\textbf{Lecturer.} A doubly charged arsenic ion from an implanter beam passes an atom X of a model process gas and captures an electron, $\mathrm{As^{2+}+X\to As^{+}+X^{+}}$. The atom is at rest and the ion has mass $m=75$ amu and kinetic energy $K$, so the relative speed is $v=\sqrt{2K/m}$. These capture cross sections $\sigma$ are made for the exercise and rounded as data are, so whatever we infer from them belongs to the model.

\begin{center}
\begin{tabular}{cccc}
point & $K$ (keV) & $v$ (km/s) & $\sigma$ (\AA$^2$) \\
\hline
A & 1 & 50.7 & 20.4 \\
B & 4 & 101 & 34.3 \\
C & 16 & 203 & 33.9
\end{tabular}
\end{center}

Each cross section has an independent relative standard error $\epsilon=3$\,\%, and all three share a calibration factor with relative standard error $\eta=10$\,\%. We take the energies as free of error. Assuming that one curve crossing causes the capture, find its position, its coupling and its width, and decide whether the collisions are adiabatic.

\textbf{Student.} I need an equation of motion first, and I don't see how to get one without solving for the nuclei as well.

\textbf{Lecturer.} Our first premise is a common trajectory: the internuclear vector follows one prescribed path $\mathbf R(t)$, with velocity $\mathbf v$, whichever state the electrons occupy. The electrons obey $i\hbar\dot\Psi=H(\mathbf R(t))\Psi$ with Hermitian $H$. Expand $\Psi=\sum_k c_k|k\rangle$ in the orthonormal adiabatic states, $H(\mathbf R)|k\rangle=E_k(\mathbf R)|k\rangle$. Each of them changes at the rate $\mathbf v\cdot\nabla_{\mathbf R}|k\rangle$, so projection on $\langle j|$ gives
\begin{equation}
\dot c_j=-\frac{i}{\hbar}E_jc_j-\sum_k(\mathbf v\cdot\mathbf d_{jk})\,c_k,
\qquad \mathbf d_{jk}=\langle j|\nabla_{\mathbf R}k\rangle .
\label{eq:coupled}
\end{equation}

\textbf{Student.} The second term has no factor $i$. It looks like damping, and then probability would leak away.

\textbf{Lecturer.} Differentiate $\langle j|k\rangle=\delta_{jk}$. You get $\mathbf d_{jk}+\mathbf d_{kj}^*=0$, so the coupling matrix is anti-Hermitian. The real energies drop out of the derivative of the norm, and what remains is
\begin{equation}
\frac{d}{dt}\sum_j|c_j|^2=-\sum_{j,k}c_j^*\,\mathbf v\cdot(\mathbf d_{jk}+\mathbf d_{kj}^*)\,c_k=0 .
\end{equation}

\textbf{Student.} The norm is safe, then. But $\mathbf d_{jk}$ is a whole unknown function, and I have three numbers.

\textbf{Lecturer.} So we need a model. Keep two orthonormal diabatic states, $|1\rangle$ for $\mathrm{As^{2+}+X}$ and $|2\rangle$ for $\mathrm{As^{+}+X^{+}}$, and take them as independent of $\mathbf R$. Their energies cross at the distance $R_c$ and are taken as linear in $x=R-R_c$, with $H_{11}-H_{22}=Fx$, where $F>0$ is the difference of the slopes. The coupling $H_{12}=V>0$ is constant. Dropping the mean energy, which contributes a common phase, we have
\begin{equation}
H=\begin{pmatrix}Fx/2&V\\V&-Fx/2\end{pmatrix},
\qquad E_\pm=\pm\sqrt{(Fx/2)^2+V^2}.
\end{equation}
The smallest gap is twice the coupling $V$. The eigenvectors are $|+\rangle=(\cos\theta,\sin\theta)$ and $|-\rangle=(-\sin\theta,\cos\theta)$, with $\theta=\pi/4-\frac12\arctan\frac{Fx}{2V}$. They depend on the distance alone, so the coupling is radial. Its diagonal elements vanish, and $d_{+-}=-d_{-+}=-d\theta/dx$ is
\begin{equation}
d_{+-}(x)=\frac{FV/4}{(Fx/2)^2+V^2}=\frac{W/4}{x^2+W^2/4},
\qquad W=\frac{4V}{F}.
\label{eq:lorentz}
\end{equation}
This is a Lorentzian of height $1/W$ and full width $W$ at half maximum. Its area is $\pi/2$, the angle through which the eigenvectors turn. Your unknown function has become three constants, $R_c$, $V$ and $F$.

\textbf{Student.} Then slowness should be useless. With radial velocity $u=\dot R$, the time integral of $u\,d_{+-}$ over an outward passage is that same $\pi/2$ at every speed.

\textbf{Lecturer.} The integral is the same, but the relative phase of the amplitudes turns while the coupling acts. Take $u$ constant and positive, and put $z=2x/W$. Equation \eqref{eq:coupled} becomes
\begin{equation}
\frac{dc_\pm}{dz}=\mp\frac{i\xi}{4}\sqrt{1+z^2}\;c_\pm\mp\frac{c_\mp}{2(1+z^2)},
\end{equation}
with a single parameter, the Massey parameter
\begin{equation}
\xi=\frac{\text{gap}\times\text{width}}{\hbar|u|}=\frac{2VW}{\hbar|u|}=\frac{8V^2}{\hbar|u|F}.
\label{eq:massey}
\end{equation}
The relative phase turns at the rate $(\xi/2)\sqrt{1+z^2}$. The coupling divided by this rate is $1/[\xi(1+z^2)^{3/2}]$, which is at most $1/\xi$. For a linear crossing with constant $V$ and $u$, followed from $x=-\infty$ to $+\infty$, the Landau--Zener formula gives the probability of changing the adiabatic state, that is, of keeping the diabatic one:
\begin{equation}
p=\exp\left(-\frac{2\pi V^2}{\hbar|u|F}\right)=e^{-\pi\xi/4}.
\label{eq:lz}
\end{equation}
The motion is therefore adiabatic for $\xi\gg1$. Reversing $x$ interchanges the two diagonal elements of $H$, so an inward passage has the same $p$.

\textbf{Student.} My table lists beam speeds, though, and your $u$ is radial. A grazing collision crosses $R_c$ slowly however fast the ion is.

\textbf{Lecturer.} That is why we integrate over the impact parameter $b$, with three more premises. The path is a straight line at constant speed. For $b<R_c$ it makes two separate passages, each described by \eqref{eq:lz} with the radial speed at the crossing, $|u|=v\sqrt{1-b^2/R_c^2}$; for $b>R_c$ there is no capture. The interference phase between the passages is averaged, so probabilities add.

Capture requires a change of diabatic state on one passage and none on the other, which has probability $2p(1-p)$. Define
\begin{equation}
v_0=\frac{2\pi V^2}{\hbar F},\qquad \lambda=\frac{v_0}{v},\qquad s=\frac{v}{|u|}.
\label{eq:v0}
\end{equation}
Then $p=e^{-\lambda s}$ and $b\,db=R_c^2s^{-3}ds$. With $f(y)=e^{-y}-e^{-2y}$,
\begin{equation}
\sigma=2\pi\int_0^{R_c}2p(1-p)\,b\,db=4\pi R_c^2\,G(\lambda),
\qquad G(\lambda)=\int_1^\infty\frac{f(\lambda s)}{s^3}\,ds .
\label{eq:sigma}
\end{equation}
In terms of the exponential integral $\mathcal E_3(y)=\int_1^\infty e^{-ys}s^{-3}ds$, this is $G(\lambda)=\mathcal E_3(\lambda)-\mathcal E_3(2\lambda)$. The ratio of two cross sections eliminates $R_c$:
\begin{equation}
\frac{\sigma_A}{\sigma_C}=\frac{G(\lambda_A)}{G(\lambda_Av_A/v_C)} .
\label{eq:ratio}
\end{equation}
We solve this for $\lambda_A$ and keep point B as a check.

\textbf{Student.} I distrust that. $G$ vanishes at both small and large $\lambda$, so a small cross section can mean a fast collision or a slow one. Why shouldn't the ratio have two roots as well?

\textbf{Lecturer.} Look at the logarithmic slope. Substituting $y=\lambda s$ gives $G=\lambda^2\int_\lambda^\infty f(y)\,y^{-3}dy$, and hence
\begin{equation}
g(\lambda)\equiv\frac{d\ln G}{d\ln\lambda}=2-\frac{f(\lambda)}{G(\lambda)} .
\label{eq:slope}
\end{equation}
The logarithmic slope of $f$ is $y/(e^y-1)-y$, and both of its terms decrease with $y$. For $s>1$ the quotient $f(\lambda s)/f(\lambda)$ therefore falls as $\lambda$ grows. So does its integral with weight $s^{-3}$, which is $G/f$, and by \eqref{eq:slope} $g$ decreases strictly. The derivative of $\ln(\sigma_A/\sigma_C)$ with respect to $\ln\lambda_A$ is
\begin{equation}
D=g_A-g_C,\qquad g_i=g(\lambda_i).
\end{equation}
Since $\lambda_A>\lambda_C$, it is negative, and there is at most one root.

\textbf{Student.} The data give a ratio of 0.602, and the root is $\lambda_A=1.20$. Then $v_0=\lambda_Av_A=61.0$ km/s, and \eqref{eq:sigma} gives $R_c=0.499$ nm. But I still can't get $V$. If I double $V$ and quadruple $F$, every cross section stays the same, so more points would not help.

\textbf{Lecturer.} Correct: \eqref{eq:sigma} determines $R_c$ and $V^2/F$, and separating $V$ from $F$ takes another premise. Assume that the entrance curve is flat and that the exit curve is the Coulomb repulsion of two singly charged ions, shifted down by the energy $\Delta$ released in the capture:
\begin{equation}
H_{11}=0,\qquad H_{22}=\frac{\kappa}{R}-\Delta,\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.
\end{equation}
Our linear model is the tangent to these curves at their crossing. Thus $\Delta=\kappa/R_c$ and $F=\kappa/R_c^2$, and \eqref{eq:v0} and \eqref{eq:lorentz} give
\begin{equation}
V=\frac{1}{R_c}\sqrt{\frac{\hbar v_0\kappa}{2\pi}},
\qquad W=4R_c\sqrt{\frac{\hbar v_0}{2\pi\kappa}} .
\label{eq:VW}
\end{equation}
The model has $\Delta=2.89$ eV, $F=5.79$ eV/nm, $V=0.192$ eV and $W=0.133$ nm.

\textbf{Student.} Those are three figures each, from data with a calibration error of 10\,\%. How many of them survive?

\textbf{Lecturer.} Let $\delta_i$ be the relative error of $\sigma_i$, and work to first order. Equation \eqref{eq:sigma} gives
\begin{equation}
\delta_i=2\,\delta\ln R_c+g_i\,\delta\ln v_0 .
\label{eq:linear}
\end{equation}
Solving this pair for points A and C,
\begin{equation}
\delta\ln v_0=\frac{\delta_A-\delta_C}{D},
\qquad \delta\ln R_c=\frac{g_A\delta_C-g_C\delta_A}{2D}.
\label{eq:errors}
\end{equation}
By \eqref{eq:VW}, $V\propto\sqrt{v_0}/R_c$ and $W\propto\sqrt{v_0}\,R_c$, so
\begin{equation}
\begin{aligned}
\delta\ln V&=\frac{(1+g_C)\delta_A-(1+g_A)\delta_C}{2D},\\
\delta\ln W&=\frac{(1-g_C)\delta_A-(1-g_A)\delta_C}{2D}.
\end{aligned}
\end{equation}
Each result has the form $\alpha\delta_A+\beta\delta_C$. The independent errors add in quadrature, while the calibration error enters $\delta_A$ and $\delta_C$ equally. The relative standard error $r$ of a parameter therefore obeys
\begin{equation}
r^2=\epsilon^2(\alpha^2+\beta^2)+\eta^2(\alpha+\beta)^2 .
\end{equation}
At our solution $g_A=-1.22$, $g_C=0.229$ and $D=-1.45$, which gives:

\begin{center}
\begin{tabular}{ccccc}
parameter & $\alpha$ & $\beta$ & $r$ for $\eta=0$ (\%) & full $r$ (\%) \\
\hline
$v_0$ & $-0.692$ & $0.692$ & 2.9 & 2.9 \\
$R_c$ & $0.079$ & $0.421$ & 1.3 & 5.2 \\
$V$ & $-0.425$ & $-0.075$ & 1.3 & 5.2 \\
$W$ & $-0.267$ & $0.767$ & 2.4 & 5.6
\end{tabular}
\end{center}

The sum $\alpha+\beta$ is $1/2$ for $R_c$ and $W$ and $-1/2$ for $V$, and the calibration dominates their errors. For $v_0$ the sum is zero. A common scale error narrows the gap by the same factor by which it widens the Lorentzian, leaving their product unchanged.

\textbf{Student.} Why use the smallest cross section at all? Points B and C have more signal.

\textbf{Lecturer.} They have the same relative error, and \eqref{eq:errors} divides by a difference of slopes. With $g_B=-0.303$, that pair would give $v_0$ with a relative error $\sqrt2\,\epsilon/|g_B-g_C|=8.0$\,\% instead of 2.9\,\%. Now let both speeds grow. Since $0<f(y)\le y$ and $f(y)/y\to1$ at small $y$, we have $G/\lambda\to\int_1^\infty s^{-2}ds=1$ and $g\to1$. The difference of slopes tends to zero, and
\begin{equation}
\sigma\simeq\frac{4\pi R_c^2v_0}{v}=\frac{\pi^2\kappa W^2}{2\hbar v}\qquad(\lambda\to0).
\end{equation}
In that limit the data fix the width of the Lorentzian and leave the gap undetermined.

\textbf{Student.} Still, you fitted two parameters to two numbers. That tests nothing.

\textbf{Lecturer.} Point B is the test. Equation \eqref{eq:sigma} predicts 33.6 \AA$^2$, against the listed 34.3 \AA$^2$. Inserting \eqref{eq:errors} into \eqref{eq:linear} gives the relative error of the prediction as $w\delta_A+(1-w)\delta_C$, with $w=(g_B-g_C)/D=0.368$. The weights sum to one, so the calibration cancels from the residual $\ln(\sigma_B/\sigma_B^{\mathrm{pred}})$, whose standard error is
\begin{equation}
\epsilon\sqrt{1+w^2+(1-w)^2}=3.7\,\% .
\end{equation}
The residual itself is 2.1\,\%, within one standard error. This checks \eqref{eq:sigma} at one more speed. It does not check the Coulomb slope, which never entered the prediction.

The cross section passes through a broad maximum between B and C, as you see when we plot $\sigma=4\pi R_c^2\,G(v_0/v)$ against the speed with the fitted $R_c=0.499$ nm and $v_0=61.0$ km/s. The curve goes through A and C by construction, while B, which was left out of the fit, lies just above it. Point A sits on the steep slow side, where the slope differs most from that at C, which is why this pair fixes $v_0$ best.

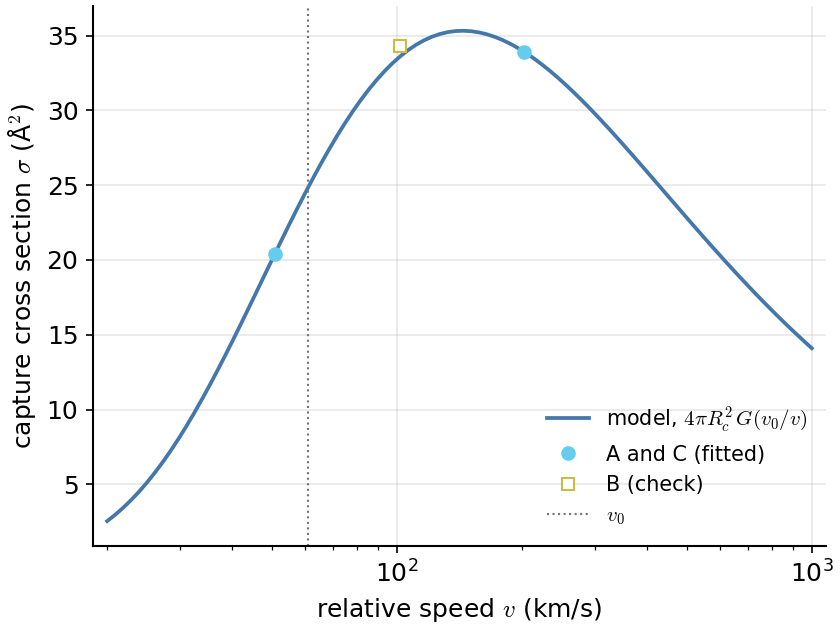

\textbf{Student.} Then the verdict on adiabaticity must hang on that untested slope, because $\xi$ contains the gap and the width. And since the cross section drops at point A, I would have called that collision adiabatic already.

\textbf{Lecturer.} The Massey parameter contains their product, which the data fix without the slope. Comparing \eqref{eq:massey} with \eqref{eq:v0},
\begin{equation}
\xi=\xi_0s,\qquad \xi_0=\frac{4v_0}{\pi v},
\end{equation}
where $\xi_0$ is the value for a head-on collision. It is 1.53 at A, 0.766 at B and 0.383 at C, each with the 2.9\,\% error of $v_0$ and no calibration error. A head-on passage changes the adiabatic state with probability 0.30 at A and 0.74 at C.

To count grazing collisions too, call a passage adiabatic when $\xi>\xi_*=10$. The impact parameters that qualify have $1-b^2/R_c^2<(\xi_0/\xi_*)^2$, so they form an outer ring covering the fraction $(\xi_0/\xi_*)^2$ of the disc $\pi R_c^2$. At point A that fraction is 2.3\,\%, and it falls as $1/K$. By this criterion, most of the collisions that reach the crossing are non-adiabatic at all three energies.